# Kinetic energy fluctuations at fixed energy and the heat capacity

**Conventions.** A classical system of $N$ particles in a fixed volume $V$ has $f$ coordinates $q$, conjugate momenta $p$ and the Hamiltonian

$$H=K+U(q),\qquad K=\tfrac12\,p^{\mathsf T}A(q)\,p .$$

The matrix $A$ is symmetric and positive definite and may depend on $q$. The potential energy is bounded below, and its minimum is the zero of energy. We write $a=f/2$ and take $a>1$. Boltzmann's constant is $k$, $\beta=1/kT$, and $\delta X=X-\langle X\rangle$. Constant factors of the phase-space measure, such as $h^{-f}$ and $1/N!$, cancel in averages and are omitted.

Canonical averages carry the weight $e^{-\beta H}$ and the subscript $NVT$. Microcanonical averages carry the weight $\delta(E-H)$ and the subscript $NVE$ or no subscript. If $\Phi(E)$ is the phase volume with $H\le E$ and $\Omega=d\Phi/dE$, the microcanonical entropy is defined as $S=k\ln\Phi$, so that

$$kT=\frac{\Phi}{\Omega},\qquad \frac1{C_V}=\left(\frac{\partial T}{\partial E}\right)_{N,V}.$$

## Problem 1. Separating kinetic and potential energy

(a) Find the phase volume in which the kinetic energy lies in $dK$ and the potential energy in $du$.

(b) Find the canonical mean and variance of $K$ and the canonical variance of $U$.

### Solution

(a) At fixed $q$ substitute $p=\sqrt2\,A^{-1/2}y$. Then $K=|y|^2$ and $d^fp=2^{a}(\det A)^{-1/2}d^fy$. The ball $|y|^2\le K$ in $f$ dimensions has the volume $\pi^aK^a/\Gamma(a+1)$, so the shell between $K$ and $K+dK$ has the volume $\pi^aK^{a-1}dK/\Gamma(a)$. Collect everything that depends on $q$ in the configurational density of states

$$g(u)=(2\pi)^a\int d^fq\,\bigl(\det A(q)\bigr)^{-1/2}\,\delta\bigl(u-U(q)\bigr).$$

The required phase volume is

$$dW=\frac{K^{a-1}}{\Gamma(a)}\,g(u)\,dK\,du. \tag{1}$$

The masses and the dependence of $A$ on the coordinates have gone into $g$. The kinetic factor is fixed by the number $f$.

(b) Multiplied by $e^{-\beta(K+u)}$, expression (1) remains a product of a function of $K$ and a function of $u$. Hence $K$ and $U$ are independent in the canonical ensemble. The weight of $K$ is $K^{a-1}e^{-\beta K}$, with the moments $\langle K^n\rangle_{NVT}=(kT)^n\,\Gamma(a+n)/\Gamma(a)$. The first two are $akT$ and $a(a+1)(kT)^2$, which gives

$$\langle K\rangle_{NVT}=akT,\qquad \langle\delta K^2\rangle_{NVT}=a(kT)^2. \tag{2}$$

With the partition function $Z=\int e^{-\beta H}dW$ and the canonical heat capacity $C_{\rm can}=d\langle H\rangle_{NVT}/dT$,

$$\langle\delta H^2\rangle_{NVT}=\frac{\partial^2\ln Z}{\partial\beta^2}=kT^2C_{\rm can}.$$

Variances of independent variables add, so

$$\langle\delta U^2\rangle_{NVT}=kT^2\,(C_{\rm can}-ak).$$

The canonical variance of $K$ does not depend on the potential. The interactions enter the variance of $U$.

## Problem 2. The kinetic energy at fixed total energy

(a) Find the microcanonical distribution of $K$ and its moments.

(b) Express $T$ and $C_V$ through averages of $K$ and $1/K$, for finite $f$.

(c) Relate the fluctuations of $U$ to those of $K$.

### Solution

(a) Multiply (1) by $\delta(E-K-u)$ and integrate over $u$:

$$P(K)=\frac{K^{a-1}\,g(E-K)}{\Gamma(a)\,\Omega(E)},\qquad 0\le K\le E. \tag{3}$$

For $s>0$ define

$$\Omega_s(E)=\frac1{\Gamma(s)}\int_0^E (E-u)^{s-1}g(u)\,du .$$

Normalisation of (3) gives $\Omega=\Omega_a$. Integration of (1) over $K+u\le E$ gives $\Phi=\Omega_{a+1}$. For $s>1$ the factor $(E-u)^{s-1}$ vanishes at the upper limit, and differentiation under the integral gives $d\Omega_s/dE=\Omega_{s-1}$. For $a+n>0$ the moments of (3) are

$$\langle K^n\rangle=\frac{\Gamma(a+n)}{\Gamma(a)}\,\frac{\Omega_{a+n}}{\Omega_a}. \tag{4}$$

(b) With $n=1$, equation (4) reads $\langle K\rangle=a\Phi/\Omega$, that is,

$$\langle K\rangle=akT=\frac f2\,kT. \tag{5}$$

With $n=-1$ it reads $\langle 1/K\rangle=\Omega'/[(a-1)\Omega]$, where the prime denotes $d/dE$. Now differentiate $kT=\Phi/\Omega$:

$$\frac{k}{C_V}=1-\frac{\Phi}{\Omega}\,\frac{\Omega'}{\Omega}.$$

Inserting the two moments,

$$\frac{k}{C_V}=1-\left(1-\frac1a\right)\langle K\rangle\left\langle\frac1K\right\rangle. \tag{6}$$

Equations (5) and (6) hold at finite $f$, with the entropy $S=k\ln\Phi$.

(c) Every state of the ensemble has $K+U=E$, so $\delta U=-\delta K$ and

$$\langle\delta U^2\rangle=\langle\delta K^2\rangle=-\langle\delta K\,\delta U\rangle. \tag{7}$$

The two energies, independent at fixed temperature, have the correlation coefficient $-1$ at fixed energy whenever their variance is not zero.

## Problem 3. The fluctuation formula for a large system

Let $f$ grow at fixed $E/f$ and $V/f$. Assume that the configurational entropy $S_U(u)=k\ln g(u)$ is smooth and extensive, so that its $n$th derivative is of order $f^{1-n}$ at fixed $u/f$. Assume also that $S_U''<0$, and that $P(K)$ has its maximum at a value $K^*$ for which both $K^*$ and $E-K^*$ are of order $f$.

(a) Find $\langle\delta K^2\rangle$ to leading order in $f$, in terms of $T$ and $C_V$.

(b) Solve the result for $C_V$.

(c) Check it against (6).

### Solution

(a) Define a configurational temperature $T_U$ and a configurational heat capacity $C_U$ by

$$\frac1{T_U}=S_U'(u),\qquad C_U=\frac{du}{dT_U},\qquad\text{so that}\qquad S_U''=-\frac1{T_U^2\,C_U}.$$

By the premises, $C_U$ is positive and of order $f$. From (3),

$$\ln P=(a-1)\ln K+\frac{S_U(E-K)}{k}+\text{const}.$$

Both terms are concave in $K$, so the maximum is unique. Setting the first derivative to zero gives

$$K^*=(a-1)\,kT_U ,$$

where $T_U$ is taken at $u^*=E-K^*$. The second derivative at the maximum is

$$\frac{d^2\ln P}{dK^2}=-\frac{a-1}{K^{*2}}-\frac1{kT_U^2C_U}=-\frac1{kT_U^2}\left[\frac1{(a-1)k}+\frac1{C_U}\right].$$

It is of order $1/f$, so the peak has a width of order $f^{1/2}$. Across this width the cubic term of the Taylor series of $\ln P$ is of order $f^{-2}f^{3/2}=f^{-1/2}$, and the quartic term is of order $f^{-3}f^2=f^{-1}$. By Laplace's method, $P$ is Gaussian to leading order. The cubic term is odd: it shifts the mean from $K^*$ by an amount of order $f^0$ and enters the variance in second order. The relative correction to the variance is therefore of order $1/f$.

Comparison of $\langle K\rangle=K^*[1+O(1/f)]$ with (5) shows that $T_U=T$ to leading order. To the same order $a-1$ may be replaced by $a$, and the energy is $E=akT+u^*(T)$. Its derivative is

$$C_V=C_K+C_U,\qquad C_K=ak=\frac{fk}{2}.$$

The variance of the Gaussian is minus the reciprocal of the second derivative:

$$\langle\delta K^2\rangle=kT^2\left(\frac1{C_K}+\frac1{C_U}\right)^{-1}=kT^2\,\frac{C_KC_U}{C_V}. \tag{8}$$

Insert $C_U=C_V-C_K$ and use (7):

$$\boxed{\;\langle\delta K^2\rangle_{NVE}=\langle\delta U^2\rangle_{NVE}=\frac f2\,(kT)^2\left[1-\frac{fk}{2C_V}\right]\;} \tag{9}$$

This holds under the premises of the problem, up to relative corrections of order $1/f$.

The same expansion applies to the canonical weight $\exp(S_U/k-\beta u)$. Its maximum lies at $T_U=T$, and its variance is $kT^2C_U$. Comparison with Problem 1 gives $C_{\rm can}=C_V$ to leading order, and (8) takes the form

$$\frac1{\langle\delta K^2\rangle_{NVE}}=\frac1{\langle\delta K^2\rangle_{NVT}}+\frac1{\langle\delta U^2\rangle_{NVT}}.$$

The microcanonical variance is thus smaller than either canonical variance.

The variance (8) at fixed energy is compared below with the canonical variances of $K$ and $U$ at the same temperature, all for a large system and in units of $a(kT)^2$, as functions of $C_U/C_K$. It follows the canonical variance of $U$ for $C_U\ll C_K$ and approaches that of $K$ for $C_U\gg C_K$. At $C_U=C_K$, the case of the harmonic solid in Problem 4, the two canonical variances are equal and the microcanonical variance is half as large.

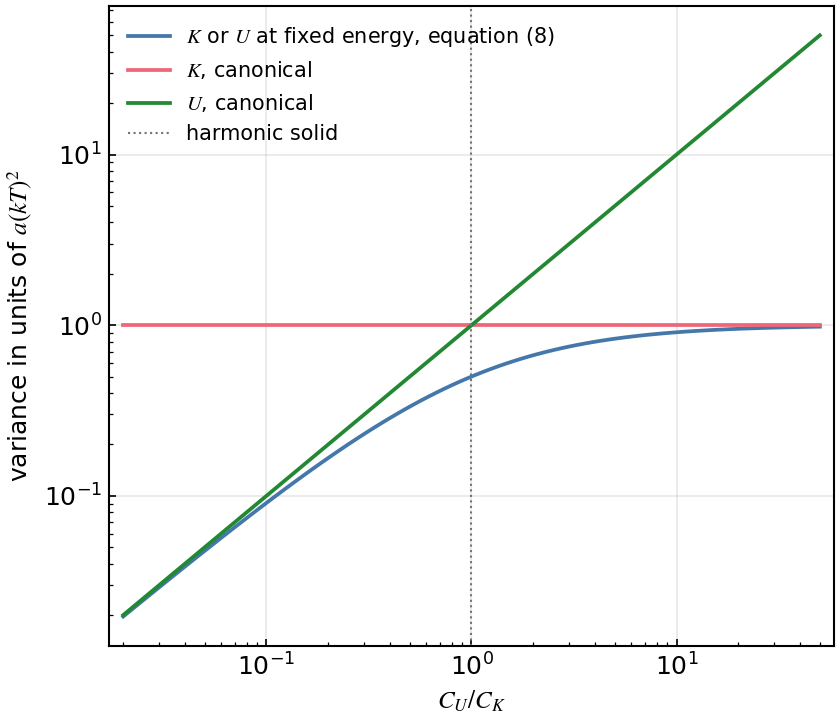

(b) Let $\eta$ be the ratio of the microcanonical variance of $K$ to the canonical variance (2) at the same temperature. By (5),

$$\eta=\frac{\langle\delta K^2\rangle}{a(kT)^2}=a\,\frac{\langle\delta K^2\rangle}{\langle K\rangle^2}.$$

Equation (9) states that $\eta=1-ak/C_V$, so

$$C_V=\frac{ak}{1-\eta}=\frac{fk}{2}\left[1-\frac f2\,\frac{\langle\delta K^2\rangle}{\langle K\rangle^2}\right]^{-1}. \tag{10}$$

The mean and variance of $K$ at a single energy determine the heat capacity. Since $\eta=C_U/C_V$, the premises imply $0<\eta<1$. For $C_U/C_K\to\infty$ the ratio tends to 1, and the canonical variance is recovered.

(c) Put $z=\delta K/\langle K\rangle$. Then $\langle z\rangle=0$ and $\langle z^2\rangle=\eta/a$, while the expansion in (a) makes $\langle z^3\rangle$ and $\langle z^4\rangle$ of order $f^{-2}$. Therefore

$$\langle K\rangle\left\langle\frac1K\right\rangle=\left\langle\frac1{1+z}\right\rangle=1+\frac\eta a+O(f^{-2}).$$

Equation (6) becomes

$$\frac k{C_V}=1-\left(1-\frac1a\right)\left(1+\frac\eta a\right)+O(f^{-2})=\frac{1-\eta}{a}+O(f^{-2}),$$

which is (10). The factor $1-1/a$ must be kept in this step, because the terms of order one cancel and the result is itself of order $1/a$.

## Problem 4. Ideal gas and harmonic solid

Find the variance of $K$ at finite $f$, and compare it with (9), for

(a) an ideal gas, with $U=0$ throughout the container;

(b) a system with $g(u)=c\,u^{b-1}/\Gamma(b)$, where $b$ and $c$ are positive constants;

(c) a harmonic solid, in which $A$ is constant and $U$ is a positive definite quadratic form of all $f$ coordinates.

### Solution

(a) Here $g(u)\propto\delta(u)$, which is not smooth, so the case needs its own calculation. Every state has $K=E$, and the variance is zero. From $\Phi\propto E^a$ follow $kT=E/a$ and $C_V=ak=fk/2$. The bracket in (9) then vanishes, so (9) gives the correct value

$$\langle\delta K^2\rangle_{NVE}=0 .$$

(b) Euler's beta integral gives $\Omega_s=c\,E^{s+b-1}/\Gamma(s+b)$. Hence

$$kT=\frac{\Omega_{a+1}}{\Omega_a}=\frac E{a+b},\qquad C_V=(a+b)k .$$

By (4),

$$\langle K\rangle=\frac{aE}{a+b},\qquad \langle K^2\rangle=\frac{a(a+1)E^2}{(a+b)(a+b+1)}.$$

Subtract the square of the mean and use $(a+1)(a+b)-a(a+b+1)=b$:

$$\langle\delta K^2\rangle=a(kT)^2\,\frac{b}{a+b+1}=a(kT)^2\,\frac{1-ak/C_V}{1+k/C_V}. \tag{11}$$

This is (9) divided by $1+k/C_V$, a correction of relative order $1/f$. Solving $\eta=(C_V-ak)/(C_V+k)$ for the heat capacity gives

$$C_V=k\,\frac{a+\eta}{1-\eta}. \tag{12}$$

For this family of systems the heat capacity exceeds the value inferred from (10) by the fraction $\eta/a$.

(c) The region $U(q)\le u$ is an ellipsoid in $f$ dimensions, whose volume is proportional to $u^{f/2}$. Thus $g\propto u^{a-1}$, and part (b) applies with $b=a$. The heat capacity is $C_V=fk$, and

$$\eta=\frac{a}{2a+1}=\frac{f}{2(f+1)}\;\longrightarrow\;\frac12\qquad(f\to\infty).$$

For a large harmonic solid

$$\langle\delta K^2\rangle_{NVE}=\frac f4\,(kT)^2=\frac12\,\langle\delta K^2\rangle_{NVT},$$

in agreement with (9) at $C_V=fk$. The normal-mode frequencies enter through the constant $c$, which cancels.

## Problem 5. A heat capacity that depends on temperature

Assume a model with $g(u)\propto\exp\bigl(2\sqrt{au/\varepsilon}\bigr)$, where $\varepsilon$ is a unit of energy, and take $E=2a\varepsilon$.

(a) Predict $C_V$ and $\eta$ for large $a$.

(b) Evaluate $\eta$ from the distribution (3) for $a$ = 15, 150 and 1500. Compare the heat capacities given by (10) and by (6).

### Solution

(a) The derivative of $S_U=2k\sqrt{au/\varepsilon}+\text{const}$ gives $kT_U=\sqrt{u\varepsilon/a}$. With $t=kT/\varepsilon$, to leading order,

$$u^*=a\varepsilon t^2,\qquad C_U=2akt,\qquad E=a\varepsilon\,(t+t^2).$$

The entropy is smooth, extensive and concave, so Problem 3 applies. At $E=2a\varepsilon$ the positive root is $t=1$. Therefore $C_V=3ak$, and (9) predicts $\eta=2/3$.

(b) In the variable $x=K/(a\varepsilon)$ the distribution (3) is proportional to

$$w(x)=x^{a-1}\exp\left[2a\left(\sqrt{2-x}-1\right)\right],\qquad 0\le x\le2 .$$

With averages taken over $w$, the ratio is $\eta=a\langle\delta x^2\rangle/\langle x\rangle^2$, and (6) reads $ak/C_V=a-(a-1)\langle x\rangle\langle1/x\rangle$. Numerical integration gives:

| $a$ | $\eta$ | $C_V/(ak)$ from (10) | $C_V/(ak)$ from (6) |
|---|---|---|---|
| 15 | 0.6496 | 2.854 | 3.019 |
| 150 | 0.6649 | 2.984 | 3.002 |
| 1500 | 0.6665 | 2.998 | 3.000 |

The ratio approaches $2/3$, and both heat capacities approach $3ak$. From the second row to the third, the deviation of $\eta$ from $2/3$ falls by a factor of 10.0, as a correction of order $1/f$ requires.

## Problem 6. Rigid three-site water: the degrees of freedom

A model of water consists of $N$ rigid molecules. Each has a point mass $m_O$ = 16 amu and two point masses $m_H$ = 1 amu, with an assumed O–H distance $d$ = 1.0 Å and an assumed H–O–H angle $\gamma$ = 110°. The potential energy depends on the positions and orientations of the molecules and is bounded below.

(a) Show that the kinetic energy has the form required in the conventions, with $f=6N$.

(b) Write (5), (9) and (10) for this model, and give the two limits of Problem 4.

(c) How does $f$ change if the total momentum is fixed at zero in a periodic box, with $U$ invariant under a common translation?

### Solution

(a) Three sites have nine Cartesian coordinates, and three fixed distances leave six. Choose the centre of mass and the Euler angles $(\phi,\theta,\psi)$ in the $z$-$x$-$z$ convention. With the molecular mass $M=m_O+2m_H$, the principal moments of inertia are

$$I_1=2m_Hd^2\sin^2\frac\gamma2,\qquad I_2=\frac{2m_Hm_O}{M}\,d^2\cos^2\frac\gamma2,\qquad I_3=I_1+I_2 .$$

Axis 1 is the bisector of the angle, axis 2 is perpendicular to it in the molecular plane, and axis 3 is normal to that plane. For the model the moments are 1.34, 0.585 and 1.93 amu Å², all positive.

The angular velocity in the body frame is $\omega=B\,(\dot\phi,\dot\theta,\dot\psi)^{\mathsf T}$, with

$$B=\begin{pmatrix}\sin\theta\sin\psi&\cos\psi&0\\ \sin\theta\cos\psi&-\sin\psi&0\\ \cos\theta&0&1\end{pmatrix},\qquad \det B=-\sin\theta .$$

Let $J=\operatorname{diag}(I_1,I_2,I_3)$. The rotational energy is $\tfrac12\omega^{\mathsf T}J\omega$, and the momenta conjugate to the angles are $p_{\rm rot}=B^{\mathsf T}J\omega$. With the centre-of-mass momentum $\mathbf P$, one molecule has the kinetic energy

$$K_1=\frac{\mathbf P^2}{2M}+\frac12\,p_{\rm rot}^{\mathsf T}\,(B^{\mathsf T}JB)^{-1}\,p_{\rm rot}.$$

This is a positive definite quadratic form in six momenta, except on the set $\sin\theta=0$, which has measure zero. Each molecule contributes the factor $M^{3/2}\sqrt{I_1I_2I_3}\,\sin\theta$ to $(\det A)^{-1/2}$, and this factor is absorbed in $g(u)$. Hence $f=6N$ and $a=3N$.

(b) With $K$ the sum of the translational and rotational energies, (5) gives $\langle K\rangle=3NkT$. Under the premises of Problem 3,

$$\langle\delta K^2\rangle=3N(kT)^2\left[1-\frac{3Nk}{C_V}\right],\qquad C_V=\frac{3Nk}{1-\eta},\qquad \eta=3N\,\frac{\langle\delta K^2\rangle}{\langle K\rangle^2}. \tag{13}$$

The masses, the distance and the angle do not appear in (13). An ideal gas of freely rotating molecules has $C_V=3Nk$ and zero variance. A harmonic solid with three translational and three librational coordinates per molecule has $C_V=6Nk$ and, for large $N$, the variance $\tfrac32N(kT)^2$.

(c) An orthogonal transformation of the $N$ vectors $\mathbf P_i$ can be chosen so that one of the new vectors is $N^{-1/2}\sum_i\mathbf P_i$. It leaves $\sum_i\mathbf P_i^2$ unchanged. Setting this vector to zero removes three squares from $K$. The conjugate coordinates do not appear in $U$ and contribute a constant factor to $g$. Thus $f=6N-3$.

## Problem 7. The heat capacity of the water model

For $N$ = 500 molecules of the model of Problem 6, take the following hypothetical readings at fixed energy: a mean kinetic energy $\langle K\rangle$ = 38.8 eV and a standard deviation $\sigma_K=\langle\delta K^2\rangle^{1/2}$ = 0.80 eV. Assume the premises of Problem 3 and $f=6N$.

(a) Find $T$ and $C_V$.

(b) Find the standard deviation of $U$. Compare $\sigma_K$ with the canonical standard deviations, and with the value for a harmonic solid, at the same temperature.

(c) What would be inferred from the same readings with $f=6N-3$, and with the incorrect count $f=9N$ that ignores the constraints?

(d) Find the uncertainty of $C_V$ caused by a relative uncertainty of 1 % in $\sigma_K$. Compare it with the finite-size correction that (12) gives if $g$ is assumed to be a power law.

### Solution

(a) From $\langle K\rangle=3NkT$, the thermal energy is $kT$ = 25.87 meV and the temperature is $T$ = 300.2 K. The variance ratio in (13) is $\eta$ = 0.638. The heat capacity per molecule follows from

$$\frac{C_V}{Nk}=\frac3{1-\eta}$$

and is 8.28 in units of $k$. Of this, 3 is kinetic and 5.28 is configurational. The molar heat capacity $N_AC_V/N$, with $N_A$ the Avogadro constant, is 68.8 J/(mol K).

(b) By (7), the standard deviation of $U$ at fixed energy equals $\sigma_K$. The other values follow from Problems 1, 3 and 4:

| Quantity | Formula | Standard deviation (eV) |
|---|---|---|
| $K$ or $U$, fixed energy | $kT\sqrt{3N\eta}$ | 0.800 |
| $K$, canonical | $kT\sqrt{3N}$ | 1.00 |
| $U$, canonical | $\sqrt{kT^2(C_V-3Nk)}$ | 1.33 |
| $H$, canonical | $\sqrt{kT^2C_V}$ | 1.66 |
| $K$ or $U$, harmonic solid at fixed energy | $kT\sqrt{3N/2}$ | 0.708 |

The reading lies above the harmonic value and below the canonical value for $K$. Equivalently, $1/2<\eta<1$, so the heat capacity of the model is finite and larger than the harmonic value $6Nk$.

(c) With $f=6N-3$, equations (5) and (10) give $T$ = 300.5 K and $C_V/(Nk)$ = 8.26. At fixed readings, (10) has the logarithmic derivative

$$\frac{\partial\ln C_V}{\partial\ln f}=\frac1{1-\eta}.$$

Removing three degrees of freedom therefore lowers the inferred heat capacity by the fraction $1/[2N(1-\eta)]$ to first order, here 0.28 %. This change is of order $1/N$, the order of the terms dropped in (9).

With $f=9N$ the inferred temperature is $2/3$ of the correct one, 200.1 K. The ratio $\eta$ is multiplied by $3/2$ and becomes 0.957, and (10) returns $C_V/(Nk)$ = 104. This is 12.5 times the value in (a). The error does not decrease as $N$ grows at fixed $\eta$, because $f$ is wrong by a constant factor.

(d) At fixed $\langle K\rangle$ the ratio $\eta$ is proportional to $\sigma_K^2$, so

$$\frac{\partial\ln C_V}{\partial\ln\sigma_K}=\frac{2\eta}{1-\eta}.$$

This factor is 3.52, and to first order the uncertainty of $C_V$ is 3.5 %. For a power-law $g$, equation (12) raises $C_V$ by the fraction $\eta/(3N)$, or 0.043 %. Both this correction and the shift caused by fixing the total momentum are smaller than the uncertainty from $\sigma_K$.

For the given readings, the classical rigid three-site model at 300 K has the molar heat capacity (68.8 ± 2.4) J/(mol K).